# Choosing a formula for the Pauli form factor

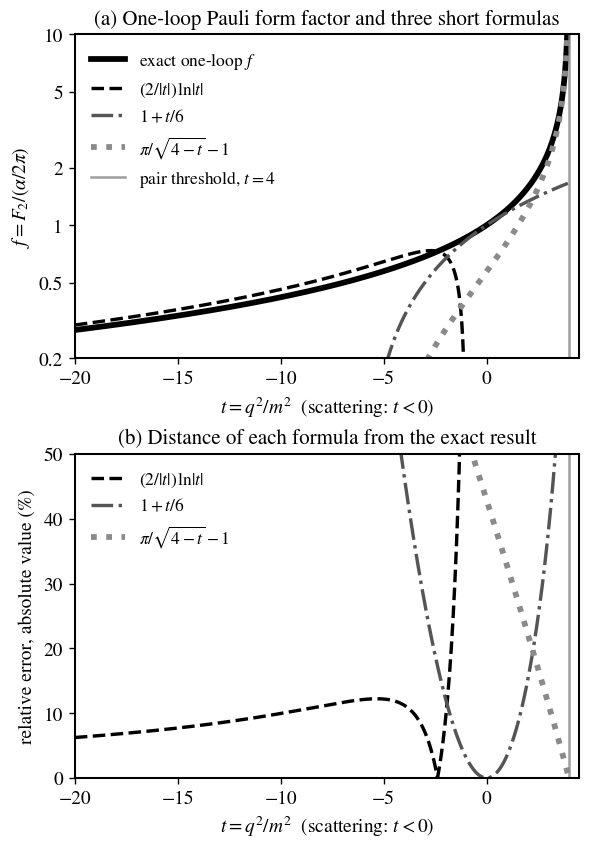

Here $f$ is the electron's one-loop Pauli form factor divided by its value at $q^2=0$, with $q$ the four-momentum transfer and $m$ the electron mass ($\hbar=c=1$). The three short formulas are its limits for large negative $t$, small $|t|$ and $t\to4$ from below.

## Exercise

At each $t$ between $-20$ and $4$ you may use whichever short formula is most accurate.

1. Where is your best choice least accurate? Find the exact $f$ there without evaluating the one-loop function.
2. Over which range does the dashed formula improve steadily as its limit is approached?

## Solution

**1.** In panel (b), follow the lowest curve at each $t$. Its highest point is the crossing of the dash-dotted and dotted curves, at $t\approx2.25$, with an error near 20%. Both formulas give

$$1+\frac{2.25}{6}\approx1.38.$$

Panel (a) shows them below the solid curve, so

$$f\approx\frac{1.38}{1-0.20}\approx1.7.$$

Switching formulas there gains nothing, and neither does averaging them: both miss on the same side.

**2.** It improves from the rounded maximum of its error, near $t=-5$, leftwards. The zero further right is a crossing: in panel (a) the dashed curve passes through the solid one and then plunges, because $\ln|t|$ vanishes at $t=-1$.